**Question: Why do dislocation loops coarsen as the square root of time?**

I am modelling dislocation loops in high-dose boron-implanted silicon during an anneal at 950 °C. The loops exchange interstitials with one another, and the total number of interstitials stored in them stays fixed. Each loop radius obeys

$$\frac{dR}{dt}=A\left(\frac1{R_c}-\frac1R\right),$$

where the slowly varying logarithms inside $A$ are frozen. I am told that the mean radius then grows as $t^{1/2}$ and the loop density falls as $1/t$ at late times. How does this follow, and what fixes the prefactor?

---

**Answer**

Under the premises below, a population that has the smooth self-similar size distribution from $t=0$ onwards obeys

$$\bar R^2(t)=\bar R_0^2+\tfrac12At,\qquad N(t)=N_0\,\frac{\bar R_0^2}{\bar R^2(t)} .$$

At late times this gives $\bar R\simeq\sqrt{At/2}\propto t^{1/2}$ and $N\propto 1/t$. I derive the result first from the size distribution and then from a balance of total loop length. The second route gives the exponents without solving for the distribution.

## Setup shared by both routes

The loops are circular, and $N$ is their number per unit wafer area. Angle brackets are averages over the loops present at time $t$, and $\bar R=\langle R\rangle$. The coefficient $A>0$ has the dimension of area per time and is the same for all loops. No loops nucleate or merge. A loop leaves the population when its radius reaches zero.

Every loop holds the same number of interstitials per unit of its area, so a fixed content means that

$$M_2=N\langle R^2\rangle$$

is constant. A vanishing loop has zero area, so its removal does not change $M_2$. Differentiating the sum of $R^2$ over the loops gives

$$0=\frac{dM_2}{dt}=2\left\langle R\,\frac{dR}{dt}\right\rangle N
=2\left(\frac{\bar R}{R_c}-1\right)AN.$$

Hence $R_c=\bar R$: the critical radius is the arithmetic mean radius. Loops larger than the mean grow, and smaller ones shrink.

## Route 1: the self-similar size distribution

Let $f(R,t)\,dR$ be the number of loops per unit area with radii between $R$ and $R+dR$. Since loops move continuously along the radius axis,

$$\frac{\partial f}{\partial t}+\frac{\partial}{\partial R}\left[f\,A\left(\frac1{R_c}-\frac1R\right)\right]=0 .$$

**Separating time from shape.** Put $u=R/R_c$ and seek a distribution of fixed shape,

$$f(R,t)=\frac{N(t)}{R_c(t)}\,P(u),\qquad \int_0^\infty P\,du=1 .$$

Fixed content requires $NR_c^2$ to be constant, so $f=C R_c^{-3}P(u)$ with constant $C$. The two terms of the continuity equation become

$$\frac{\partial f}{\partial t}=-C\,\frac{\dot R_c}{R_c^4}\,(3P+uP'),$$

$$\frac{\partial}{\partial R}[\cdots]=\frac{CA}{R_c^5}\,\frac{d}{du}\left[\left(1-\frac1u\right)P\right].$$

Therefore

$$\frac{R_c\dot R_c}{A}\,(3P+uP')=\frac{d}{du}\left[\left(1-\frac1u\right)P\right].$$

The combination $3P+uP'$ cannot vanish for every $u$, because that would require $P\propto u^{-3}$, which cannot be normalised. At a value of $u$ where it is nonzero, everything except $R_c\dot R_c/A$ is independent of time. This ratio is thus a constant $\kappa$, and

$$R_c^2(t)=R_c^2(0)+2\kappa At .$$

The square-root law follows once $\kappa>0$. The shape equation determines which values are allowed.

**The shape equation.** Since $3P+uP'=(uP)'+2P$, the equation can be written as

$$(wP)'=2\kappa P,\qquad w(u)=1-\frac1u-\kappa u=-\frac{\kappa u^2-u+1}{u}.$$

Here $w$ is proportional to the velocity of a loop along the scaled axis. Where $w\ne0$,

$$\frac{d}{du}\ln|wP|=\frac{2\kappa}{w}=-\frac{2\kappa u}{\kappa u^2-u+1}.$$

The number of loops cannot rise, and $NR_c^2$ is constant, so $\kappa\ge0$. For $\kappa=0$ the solution is $P\propto u/|u-1|$ on either side of $u=1$, which is not integrable there. This leaves $\kappa>0$, with three cases. A zero of $w$ satisfies $\kappa=(u-1)/u^2$, whose right side has its maximum, $1/4$, at $u=2$.

* **$\kappa>1/4$.** There is no zero of $w$, so a nonzero solution extends to arbitrarily large $u$. There $|wP|\propto u^{-2}$ and $|w|\simeq\kappa u$, giving $P\propto u^{-3}$. The integral of $u^2P$ diverges, contrary to a finite interstitial content.

* **$0<\kappa<1/4$.** There are two zeros $u_1<u_2$, with $w'(u_1)>0$ and $w'(u_2)<0$. Near either zero,
$$P\propto|u-u_i|^{\,2\kappa/w'(u_i)-1}.$$
At $u_2$ the exponent is below $-1$, so integrability forces $P=0$ on both sides of $u_2$, hence for all $u>u_1$. Below $u_1$ an integrable solution remains, but it ends at $u_1$ with a finite power of $u_1-u$. It is not infinitely differentiable at that edge.

* **$\kappa=1/4$.** The zeros merge at $u=2$. The solution below this point vanishes there together with all its derivatives.

I now impose the premise that $P$ is infinitely differentiable for $u>0$. It selects $\kappa=1/4$.

**Solving the selected case.** With $\kappa=1/4$, $w=-(2-u)^2/(4u)$. For $0<u<2$,

$$\frac{d}{du}\ln|wP|=-2\,\frac{u}{(2-u)^2}
=-\frac4{(2-u)^2}+\frac2{2-u}.$$

Integration gives

$$|w|P\propto(2-u)^{-2}\exp\left(-\frac4{2-u}\right).$$

Dividing by $|w|$ and normalising,

$$P(u)=u\,\frac{8e^2}{(2-u)^4}\exp\left(-\frac4{2-u}\right),\qquad 0<u<2 .$$

For $u>2$ the corresponding solution contains $\exp[4/(u-2)]$ and diverges at $u=2$, so $P=0$ there.

To confirm the normalisation, set $y=1/(2-u)$:

$$\int_0^2P\,du=8e^2\int_{1/2}^{\infty}(2y^2-y)e^{-4y}\,dy=1 .$$

The profile must also agree with $R_c=\bar R$, that is, $\langle u\rangle=1$. Multiply the shape equation by $u^2$ and integrate by parts. The boundary terms vanish, leaving

$$-2\left(\langle u\rangle-1-\kappa\langle u^2\rangle\right)=2\kappa\langle u^2\rangle,$$

which indeed gives $\langle u\rangle=1$.

**Growth law.** Inserting $\kappa=1/4$ and $R_c=\bar R$,

$$\bar R^2=\bar R_0^2+\tfrac12At .$$

The shape is fixed, so constant $N\langle R^2\rangle$ means constant $N\bar R^2$. This gives the density law stated at the start. At late times,

$$\bar R\simeq\sqrt{\frac{At}{2}},\qquad N\simeq\frac{N_0\bar R_0^2}{At/2}.$$

## Route 2: balance of total loop length

This route uses neither the continuity equation nor a formula for $P$. Consider

$$M_1=N\bar R,$$

which is the total loop perimeter per unit wafer area divided by $2\pi$. A loop that disappears has zero perimeter, so its removal causes no jump in $M_1$. The population is taken to be large enough for its averages to vary smoothly. Summing the rate law over the loops and using $R_c=\bar R$,

$$\frac{dM_1}{dt}=AN\left(\frac1{\bar R}-\left\langle\frac1R\right\rangle\right).$$

Define two dimensionless measures of the spread of radii,

$$s=\frac{\langle R^2\rangle}{\bar R^2},\qquad
h=\bar R\left\langle\frac1R\right\rangle .$$

The Cauchy–Schwarz inequality gives $s\ge1$ and $h\ge1$, with equality when all radii are equal. Thus

$$\frac{dM_1}{dt}=-\frac{AN(h-1)}{\bar R}.$$

Whenever the loops differ in size, their total length decreases.

**A length whose growth can be integrated.** Since $M_2$ is constant, the length

$$L=\frac{M_2}{M_1}=\frac{\langle R^2\rangle}{\bar R}=s\bar R$$

grows as $M_1$ falls. Its derivative is

$$\frac{dL}{dt}=-\frac{M_2}{M_1^2}\frac{dM_1}{dt}
=\frac sN\cdot\frac{AN(h-1)}{\bar R}
=\frac{As(h-1)}{\bar R}.$$

Multiplying by $L=s\bar R$,

$$\frac{dL^2}{dt}=2(h-1)As^2.$$

This identity holds even while the shape of the distribution is changing. Integration gives

$$L^2(t)=L^2(0)+2\int_0^t(h-1)As^2\,dt' .$$

**Late times.** Suppose that $s$ and $h$ approach finite constants $s_\infty$ and $h_\infty$, with $h_\infty>1$. The time average of the integrand approaches its limiting value, so

$$\frac{L^2}{t}\to2(h_\infty-1)As_\infty^2.$$

Since $L=s\bar R$,

$$\frac{\bar R^2}{t}\to2(h_\infty-1)A.$$

The density follows from $N=M_2/(s\bar R^2)$:

$$Nt\to\frac{M_2}{2(h_\infty-1)As_\infty}.$$

Both limits are finite and positive. Therefore $\bar R\propto t^{1/2}$ and $N\propto1/t$.

## Do the prefactors agree?

Route 1 gives $\bar R^2/t\to A/2$. Route 2 gives $2(h_\infty-1)A$. For the smooth profile the second prefactor can be evaluated directly, again with $y=1/(2-u)$:

$$h=\left\langle\frac1u\right\rangle
=8e^2\int_{1/2}^{\infty}y^2e^{-4y}\,dy=\frac54 .$$

Then $2(h-1)A=A/2$, so the routes agree in the coefficient as well as in the exponent.

A sharp-edged distribution shows what the smoothness premise contributes. For $\kappa=3/16$ the shape equation has the solution

$$P\propto\frac{u}{(4-u)^4},\qquad 0<u<\frac43,$$

with a jump to zero at $u=4/3$. It has $\langle u\rangle=1$ and $\langle1/u\rangle=19/16$, so

$$\bar R^2=\bar R_0^2+\tfrac38At .$$

The exponents remain the same, but the coefficient is smaller. The edge of the distribution therefore affects the prefactor.

## A numerical model

Take an assumed rate coefficient $A=$ 0.5 nm²/s at 950 °C, an assumed initial mean radius of 10 nm and an assumed initial density of 2 × 10¹⁰ cm⁻². Let the distribution have the smooth self-similar shape from the start. These values define a model anneal.

The local growth exponent follows from $\bar R\,d\bar R/dt=A/4$:

$$\frac{d\ln\bar R}{d\ln t}=\frac12\left(1-\frac{\bar R_0^2}{\bar R^2}\right).$$

| Time (s) | Mean radius (nm) | Loop density (cm⁻²) | Local exponent |
|---:|---:|---:|---:|
| 600 | 15.8 | 8.00 × 10⁹ | 0.300 |
| 2400 | 26.5 | 2.86 × 10⁹ | 0.429 |
| 9600 | 50 | 8.00 × 10⁸ | 0.480 |

The exponent climbs towards $1/2$ as the initial radius loses its influence. Between the last two rows the time increases fourfold and the mean radius by a factor of 1.89; under the asymptotic law $\bar R\propto t^{1/2}$ it would double.

The curve for the smooth profile starts out nearly flat and then bends upwards onto the straight line $\sqrt{At/2}$. Plotted is the mean radius against time on logarithmic axes, with $A=$ 0.5 nm²/s and $\bar R_0=$ 10 nm held fixed, for the smooth profile and for the sharp-edged one with $\kappa=3/16$. At late times the sharp-edged profile gives a lower curve with the same slope, so the shape of the distribution changes the prefactor but not the exponent.

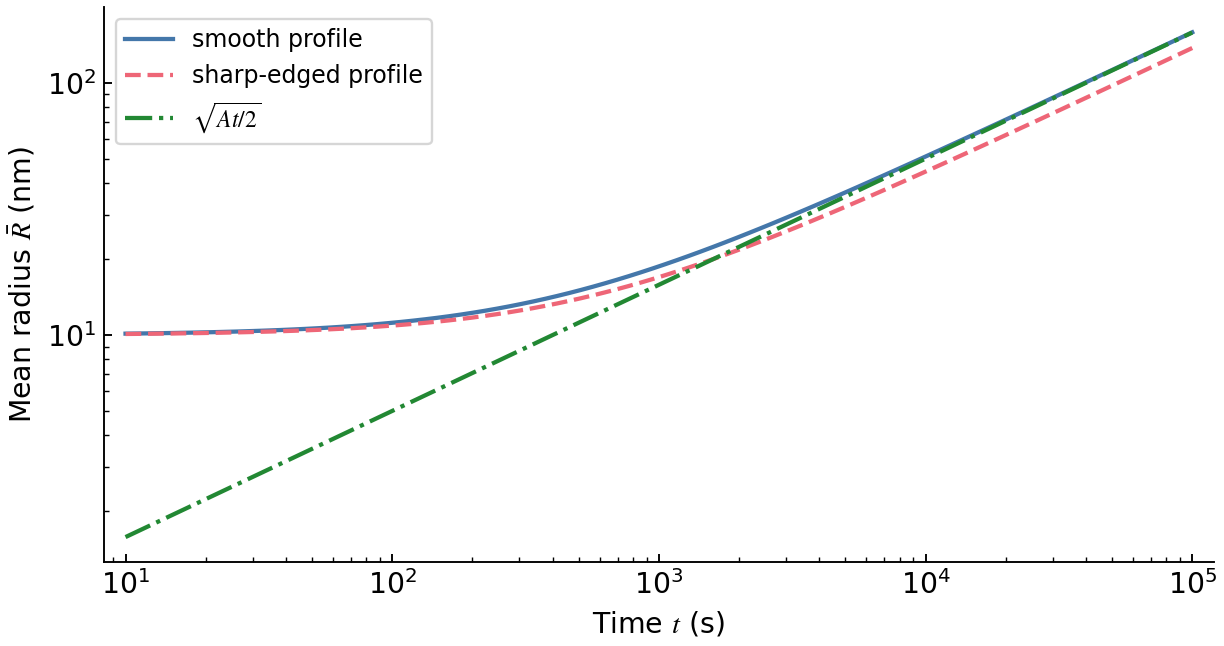

For the smooth profile $s=$ 1.11. The summed loop area per wafer area, $\pi N\langle R^2\rangle$, is 0.0697 in every row: fewer loops hold the same content.

With the sharp-edged profile and the same starting mean radius, the last row would instead have a mean radius of 43.6 nm.

## What each route assumes

**Both routes** assume:

* circular loops with the same areal density of interstitials;
* a fixed total content in the loops, without nucleation or merging;
* the stated rate law down to $R=0$;
* one positive constant $A$ for all loops and times.

The last premise is the freezing of the logarithms. If $A$ changes with time but remains common to all loops, $At$ is replaced by $\int_0^tA\,dt'$ in the growth law of Route 1. A temperature ramp can enter the model in this way.

**Route 1** additionally assumes a self-similar distribution that is infinitely differentiable for $u>0$. In return it gives the complete profile and the coefficient $A/2$. Without the smoothness premise, the admissible self-similar profiles with $0<\kappa<1/4$ still give the same two exponents.

**Route 2** additionally assumes a population large enough for smooth averages, and finite limits of $s$ and $h$ with $h_\infty>1$. It does not require self-similarity at early times or a smooth upper edge. It gives both exponents and expresses the prefactor through $h_\infty$, whose value must come from the distribution.